# Why a pinned domain wall bows, and when it lets go

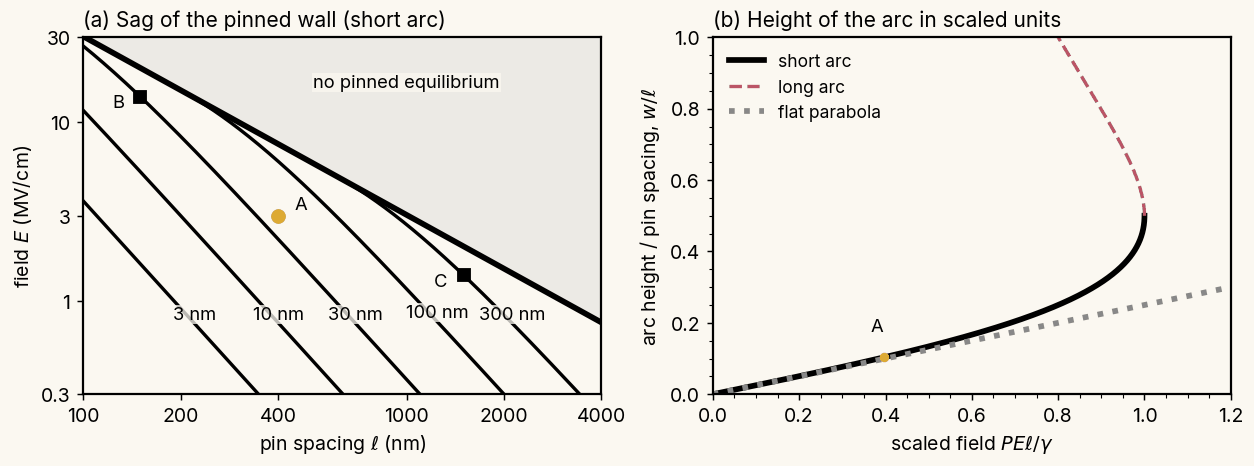

Two layers can stack in two mirror-image ways, with perpendicular dipoles $+P$ and $-P$ per area. Consider a single wall between such domains, held at two rigid pins a distance $\ell$ apart.

**Balance.** The wall costs energy $\gamma$ per length. In a perpendicular field $E$, each area that reverses its dipole gains $2PE$, which acts as a pressure on the wall. Tension balances this pressure at the same curvature everywhere, so the wall is a circular arc of radius $R=\gamma/(2PE)$.

**One variable.** The pins fix the chord, so the arc's shape depends only on $\ell/(2R)=PE\ell/\gamma$, the horizontal axis of (b). Points B and C in (a) show this: C has ten times the spacing and a tenth of the field. Find the sag line through each and divide by the spacing. Both give the same height in (b).

**Two slopes.** A flat arc has sag $w\approx\ell^2/(8R)=PE\ell^2/(4\gamma)$. Constant sag therefore means $E\propto\ell^{-2}$, the steep lines in (a). The thick boundary falls only as $\ell^{-1}$, because it marks a fixed shape: the semicircle, where $2R=\ell$. A stronger field demands a circle too small to reach both pins. In (b), the stable short arc and the unstable long arc merge there.

**A new case.** Keep A's field but double its spacing to 800 nm. The scaled field doubles from 0.40 to 0.79. Read the solid curve in (b) there and multiply by 800 nm: the sag is about 200 nm, nearly five times that at A. The flat-arc law alone would give a factor of four; the rest is the solid curve's departure from the dotted line.

These are model results with rough parameters for a MoS$_2$ bilayer, a frictionless wall and a tension equal in all directions. Letting the tension depend on direction can cut A's sag from 41 to about 15 nm.